Dear colleague,

The temperature of a classical system follows from the first and second derivatives of its energy, by one formula in a heat bath and by another at fixed energy. I derive both and work them out in closed form for a harmonic crystal of two atoms moving along a line, where they differ by a factor of two at the same mean energy. For a harmonic crystal of $N$ atoms the relative difference is of order $1/N$.

I assume classical mechanics with $n$ Cartesian coordinates $u_i$, momenta $p_i$ and equal masses $m$,
\begin{equation}
H=\sum_{i=1}^{n}\frac{p_i^2}{2m}+U(u),
\end{equation}
where $U$ is smooth and bounded below. The symbol $\nabla_u$ acts on the $n$ positions, and $\nabla$ acts on all $2n$ coordinates of phase space. For the latter I take canonical coordinates that are linear in $u$ and $p$ and scaled to a common dimension, so that $|\nabla H|^2$ has a meaning. The volume element is $d\Gamma$. I drop constant factors such as $h^{-n}$, which cancel from averages and logarithmic derivatives.

Suppose first that your sample is in a bath at temperature $T$, with $\beta=1/k_BT$. Canonical averages, written $\langle\cdots\rangle_T$, give the positions the weight $e^{-\beta U}$. The product rule gives
\begin{equation}
\nabla_u\cdot\left(e^{-\beta U}\nabla_uU\right)=\left(\nabla_u^2U-\beta|\nabla_uU|^2\right)e^{-\beta U}.
\end{equation}
Let $U$ confine the atoms so that both terms on the right are integrable and the flux of $e^{-\beta U}\nabla_uU$ vanishes at infinity. The left side then integrates to zero, and $\langle\nabla_u^2U\rangle_T=\beta\langle|\nabla_uU|^2\rangle_T$. In either ensemble I define the configurational temperature by
\begin{equation}\label{eq:conf}
k_BT_{\rm conf}=\frac{\langle|\nabla_uU|^2\rangle}{\langle\nabla_u^2U\rangle}.
\end{equation}
We have shown that $T_{\rm conf}=T$ in the canonical ensemble, for any $n$. The numerator is the mean sum of the squared forces and the denominator is the mean sum of the diagonal force constants, so you need no velocities to evaluate it.

Now isolate the sample at energy $E$. The density of states and the microcanonical average of a quantity $A$ are
\begin{equation}
g(E)=\int\delta(E-H)\,d\Gamma,\qquad
\langle A\rangle_E=\frac{1}{g(E)}\int A\,\delta(E-H)\,d\Gamma .
\end{equation}
I define the microcanonical temperature from the density of states,
\begin{equation}\label{eq:Tmu}
\frac{1}{k_BT_\mu}=\frac{d\ln g}{dE}.
\end{equation}
Assume that the energy surfaces near $E$ are compact and that $\nabla H$ does not vanish on them. The weight $\delta(E-H)\,d\Gamma$ then equals $d\Sigma/|\nabla H|$, where $d\Sigma$ is the element of area, and the outward normal is $\nabla H/|\nabla H|$. The flux of a smooth vector field $B$ through the surface is therefore $g\,\langle B\cdot\nabla H\rangle_E$. By the divergence theorem, the difference of the fluxes at $E+dE$ and at $E$ is the integral of $\nabla\cdot B$ over the shell between them, which is $g\,\langle\nabla\cdot B\rangle_E\,dE$. Hence
\begin{equation}\label{eq:shell}
\frac{d}{dE}\Big[g\,\langle B\cdot\nabla H\rangle_E\Big]=g\,\langle\nabla\cdot B\rangle_E .
\end{equation}

Choose $B=\nabla H/|\nabla H|^2$, for which $B\cdot\nabla H=1$. Equation \eqref{eq:shell} becomes Rugh's formula,
\begin{equation}\label{eq:rugh}
\frac{1}{k_BT_\mu}=\langle\Phi\rangle_E,\qquad
\Phi=\nabla\cdot\frac{\nabla H}{|\nabla H|^2}
=\frac{\nabla^2H}{|\nabla H|^2}-\frac{2\,\nabla H\cdot H''\nabla H}{|\nabla H|^4},
\end{equation}
where $H''$ is the matrix of second derivatives of $H$. The derivation holds for any scaling of the canonical coordinates, so the average of $\Phi$ is independent of that choice.

Choose instead the field whose position components are $\nabla_uU$ and whose momentum components vanish. Both $B\cdot\nabla H$ and $\nabla\cdot B$ are unchanged by a linear change of coordinates, so they equal $|\nabla_uU|^2$ and $\nabla_u^2U$. Dividing \eqref{eq:shell} by $g\,\langle|\nabla_uU|^2\rangle_E$ relates the two temperatures on the same energy surface:
\begin{equation}\label{eq:link}
\frac{1}{k_BT_{\rm conf}}=\frac{1}{k_BT_\mu}+\frac{d}{dE}\ln\langle|\nabla_uU|^2\rangle_E .
\end{equation}
Suppose that for $N$ atoms $\langle|\nabla_uU|^2\rangle_E=N\psi(E/N)$, with a positive, differentiable function $\psi$ that is independent of $N$. The last term is then $\psi'/(N\psi)$, which is of order $1/N$ at fixed energy per atom.

To test these statements, take a model of a semiconductor nanocrystal: equal atoms joined by harmonic springs and clamped to a rigid frame, so that every normal mode has a positive stiffness $\kappa_j=m\omega_j^2$. The mode amplitudes $a_j$ follow from the displacements $u_i$ by an orthogonal transformation, and I call their conjugate momenta $b_j$. The canonical coordinates $x_j=\sqrt{m\omega_j}\,a_j$ and $y_j=b_j/\sqrt{m\omega_j}$ have a common dimension, and in them
\begin{equation}
H=\sum_{j=1}^{n}E_j,\qquad E_j=\tfrac12\,\omega_j\left(x_j^2+y_j^2\right).
\end{equation}
With $\theta_j$ the polar angle in the plane of $x_j$ and $y_j$, the volume element is $dx_j\,dy_j=dE_j\,d\theta_j/\omega_j$. In the microcanonical ensemble the angles are thus uniform, and the mode energies are uniform on the simplex $E_j\ge0$, $\sum_jE_j=E$. In the canonical ensemble the mode energies are independent and exponentially distributed, with mean $k_BT$. Integration over the angles and the simplex gives
\begin{equation}\label{eq:dos}
g(E)=\frac{(2\pi)^n}{\omega_1\cdots\omega_n}\,\frac{E^{n-1}}{(n-1)!},\qquad
\frac{1}{k_BT_\mu}=\frac{n-1}{E}.
\end{equation}
This value of $T_\mu$ comes from the definition \eqref{eq:Tmu}, and Rugh's formula has to reproduce it.

Since $U=\frac12\sum_j\kappa_ja_j^2$ and $a_j^2=2E_j\cos^2\theta_j/\kappa_j$, the ingredients of \eqref{eq:conf} are
\begin{equation}\label{eq:force}
|\nabla_uU|^2=2\sum_j\kappa_jE_j\cos^2\theta_j,\qquad
\nabla_u^2U=\sum_j\kappa_j .
\end{equation}
For $\Phi$, introduce $S_1=\sum_j\omega_jE_j$ and $S_2=\sum_j\omega_j^2E_j$. Then $|\nabla H|^2=2S_1$, $\nabla^2H=2\sum_j\omega_j$ and $\nabla H\cdot H''\nabla H=2S_2$, so that
\begin{equation}\label{eq:phi}
\Phi=\frac{\sum_j\omega_j}{S_1}-\frac{S_2}{S_1^2}.
\end{equation}
For a single mode the two terms cancel, in agreement with \eqref{eq:dos}: the density of states is constant and $1/T_\mu=0$. The smallest crystal with a finite $T_\mu$ therefore has two modes.

Take two atoms that move along a line between two fixed walls, with three equal springs of constant $\kappa$:
\begin{equation}
U=\frac{\kappa}{2}\left[u_1^2+(u_2-u_1)^2+u_2^2\right].
\end{equation}
The modes are $a_1=(u_1+u_2)/\sqrt2$ and $a_2=(u_1-u_2)/\sqrt2$, with stiffnesses $\kappa_1=\kappa$ and $\kappa_2=3\kappa$. Thus $\omega_2=\sqrt3\,\omega_1$ and $\nabla_u^2U=4\kappa$. Averaged over the angles, the sum of the squared forces is $\kappa E_1+3\kappa E_2$. In the bath each mode has mean energy $k_BT$, so
\begin{equation}
k_BT_{\rm conf}=\frac{\kappa k_BT+3\kappa k_BT}{4\kappa}=k_BT ,
\end{equation}
as the general canonical result requires.

At fixed energy write $E_1=sE$ and $E_2=(1-s)E$, where $s$ is uniform between 0 and 1. Define the weighted frequency $w=s\omega_1+(1-s)\omega_2$. Then $S_1=Ew$ and $S_2=E[(\omega_1+\omega_2)w-\omega_1\omega_2]$, and \eqref{eq:phi} collapses to one term:
\begin{equation}\label{eq:phi2}
\Phi=\frac{\omega_1\omega_2}{E\,w^2}.
\end{equation}
Because $d(s/w)/ds=\omega_2/w^2$, its average is
\begin{equation}\label{eq:avg2}
\langle\Phi\rangle_E=\frac1E\int_0^1\frac{\omega_1\omega_2}{w^2}\,ds
=\frac1E\left[\frac{\omega_1s}{w}\right]_{s=0}^{s=1}=\frac1E .
\end{equation}
The frequencies have dropped out, and the result is \eqref{eq:dos} with $n=2$. Rugh's formula thus gives $k_BT_\mu=E$ with no correction for the size of the system.

On the same energy surface the configurational temperature is
\begin{equation}\label{eq:conf2}
k_BT_{\rm conf}=\int_0^1\frac{(3-2s)E}{4}\,ds=\frac E2 .
\end{equation}
The mean sum of the squared forces is $2\kappa E$, whose logarithmic derivative is $1/E$. Equation \eqref{eq:link} therefore reads $2/E=1/E+1/E$, and its last term accounts for the whole factor of two between the temperatures.

For numbers, give the atoms the mass of silicon, 28 amu, and an assumed spring constant of 20 N/m; the results belong to this model. The mode frequencies $\omega_j/2\pi$ are 3.30 THz and 5.72 THz. In a bath at 600 K the mean energy is $2k_BT=$ 103 meV, and the root-mean-square force on each atom is $\sqrt{2\kappa k_BT}=$ 0.576 nN. If you isolate the crystal at this same energy, the microcanonical averages give $T_{\rm conf}=$ 600.0 K and $T_\mu=$ 1200.0 K.

These are ensemble averages, and a single trajectory of the model need not reproduce them. The harmonic motion conserves each mode energy, so $s$ keeps its initial value while the angles advance uniformly. The time-averaged force ratio is the integrand of \eqref{eq:conf2}. In the coordinates $x_j$, $y_j$, $\Phi$ is constant along a trajectory by \eqref{eq:phi2}. Unlike its ensemble average, the values of $\Phi$ on a single trajectory depend on the scaling of the coordinates, and all results for $\Phi$ below refer to $x_j$, $y_j$. At the energy just chosen you would read the following temperatures.

\begin{center}
\begin{tabular}{lcc}
\hline
Preparation & Force ratio (K) & Rugh's formula (K)\\
\hline
Upper mode, $s=0$ & 900.0 & 2078.5\\
Equal shares, $s=1/2$ & 600.0 & 1292.8\\
Lower mode, $s=1$ & 300.0 & 692.8\\
Microcanonical ensemble & 600.0 & 1200.0\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:phi2}, a trajectory returns $T_\mu$ when $w^2=\omega_1\omega_2$, that is, at $s=\sqrt{\omega_2}/(\sqrt{\omega_1}+\sqrt{\omega_2})=$ 0.568. It returns the ensemble value of $T_{\rm conf}$ at $s=1/2$, so in these coordinates no single trajectory of this crystal gives both. To recover the ensemble you can draw $s$ uniformly for each new preparation. The relative variance of $\Phi$ over such preparations is
\begin{equation}
\sigma^2=\int_0^1\frac{\omega_1^2\omega_2^2}{w^4}\,ds-1=\frac{(\omega_2-\omega_1)^2}{3\,\omega_1\omega_2},
\end{equation}
which gives $\sigma=$ 0.321. The mean of 1000 independent preparations then has a relative standard deviation of 1.0 percent. You have to average $\Phi$ before inverting it: integrating $w^2$ over $s$ gives $\langle1/\Phi\rangle_E=(1+\sigma^2)E$, which corresponds to 1323.8 K instead of 1200.0 K.

Compared with the ensemble values (horizontal lines), a single trajectory can read too hot or too cold, as you see from the two temperatures plotted against $s$ at fixed $E=$ 103 meV and $\omega_2=\sqrt3\,\omega_1$. As the energy shifts to the lower mode, Rugh's formula in the coordinates $x_j$, $y_j$ falls from 2078.5 K to 692.8 K, and the force ratio falls linearly from 900.0 K to 300.0 K. The first crosses $T_\mu$ at $s=$ 0.568, whereas the second crosses the ensemble value of $T_{\rm conf}$ at $s=1/2$.

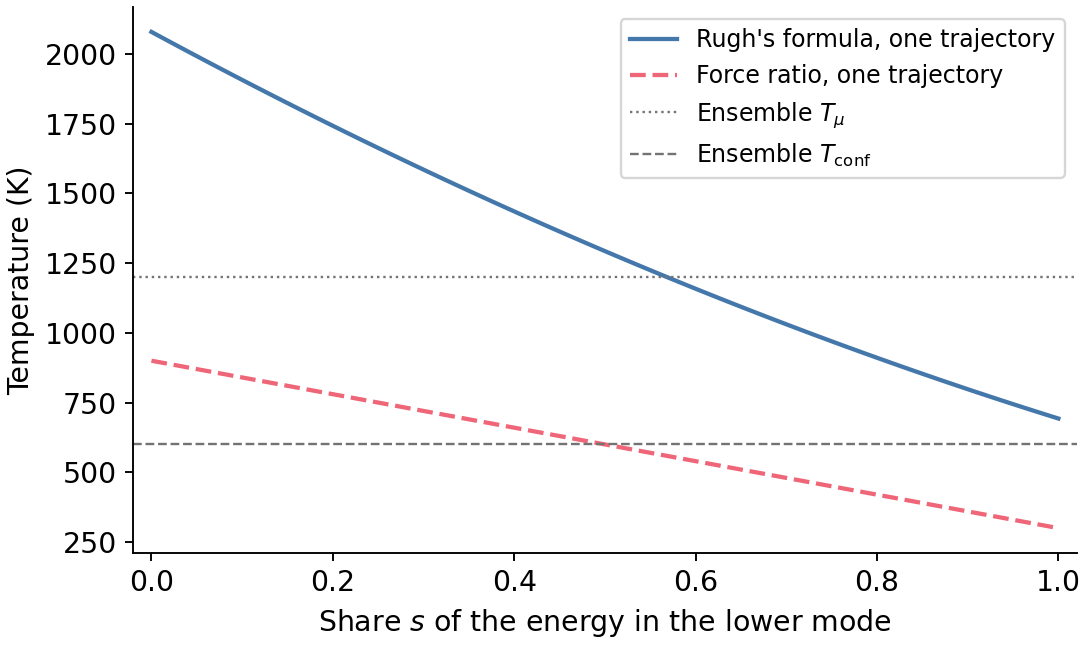

The direct check of Rugh's formula extends to any $n\ge2$ and any set of positive frequencies. It is convenient to average \eqref{eq:phi} canonically first, using $1/S_1=\int_0^\infty e^{-tS_1}dt$ and $1/S_1^2=\int_0^\infty t\,e^{-tS_1}dt$. The independent exponential distributions of the mode energies give
\begin{equation}
P(t)=\langle e^{-tS_1}\rangle_T=\prod_j\frac{\beta}{\beta+t\omega_j},\qquad
\langle E_je^{-tS_1}\rangle_T=\frac{P(t)}{\beta+t\omega_j}.
\end{equation}
For $n\ge2$ the integrals over $t$ of both terms of $\Phi$ converge, and together they form a total derivative:
\begin{equation}\label{eq:canphi}
\langle\Phi\rangle_T=\int_0^\infty P\sum_j\left(\omega_j-\frac{t\omega_j^2}{\beta+t\omega_j}\right)dt
=-\beta\int_0^\infty\frac{dP}{dt}\,dt=\beta .
\end{equation}
Multiplying all mode energies by a common factor divides $\Phi$ by that factor, so $\langle\Phi\rangle_E=C/E$ with a constant $C$. The canonical distribution of the total energy is proportional to $E^{n-1}e^{-\beta E}$, from which
\begin{equation}\label{eq:moments}
\langle H\rangle_T=\frac n\beta,\qquad
\left\langle\frac1H\right\rangle_T=\frac{\beta}{n-1}.
\end{equation}
Averaging $C/E$ over this distribution and comparing with \eqref{eq:canphi} gives $C=n-1$. Hence $\langle\Phi\rangle_E=(n-1)/E$, in agreement with \eqref{eq:dos}.

The simplex is symmetric in the mode energies, so $\langle E_j\rangle_E=E/n$. Equation \eqref{eq:force} then gives $\langle|\nabla_uU|^2\rangle_E=(E/n)\sum_j\kappa_j$, and the two temperatures of the isolated crystal are
\begin{equation}\label{eq:final}
k_BT_{\rm conf}=\frac En,\qquad k_BT_\mu=\frac{E}{n-1}.
\end{equation}
Their reciprocals differ by $1/E$, as \eqref{eq:link} requires. If you isolate the crystal at its canonical mean energy $E=nk_BT$, then $T_{\rm conf}=T$, while $T_\mu=nT/(n-1)$. By \eqref{eq:canphi}, the inverse temperature $1/k_BT_\mu$ averaged over the energies visited in the bath is $\beta$ itself. The excess of $T_\mu$ over $T$ therefore arises from replacing $\langle1/H\rangle_T$ by $1/\langle H\rangle_T$, which by \eqref{eq:moments} is smaller by the factor $(n-1)/n$.

For a clamped harmonic crystal of $N$ atoms moving in three dimensions, $n=3N$, and whatever its spring constants,
\begin{equation}
\frac{T_\mu-T_{\rm conf}}{T_{\rm conf}}=\frac{1}{3N-1}.
\end{equation}
At the energy for which the forces give you 600 K, Rugh's formula gives 620.7 K for 10 atoms, 602.0 K for 100 atoms and 600.2 K for 1000 atoms.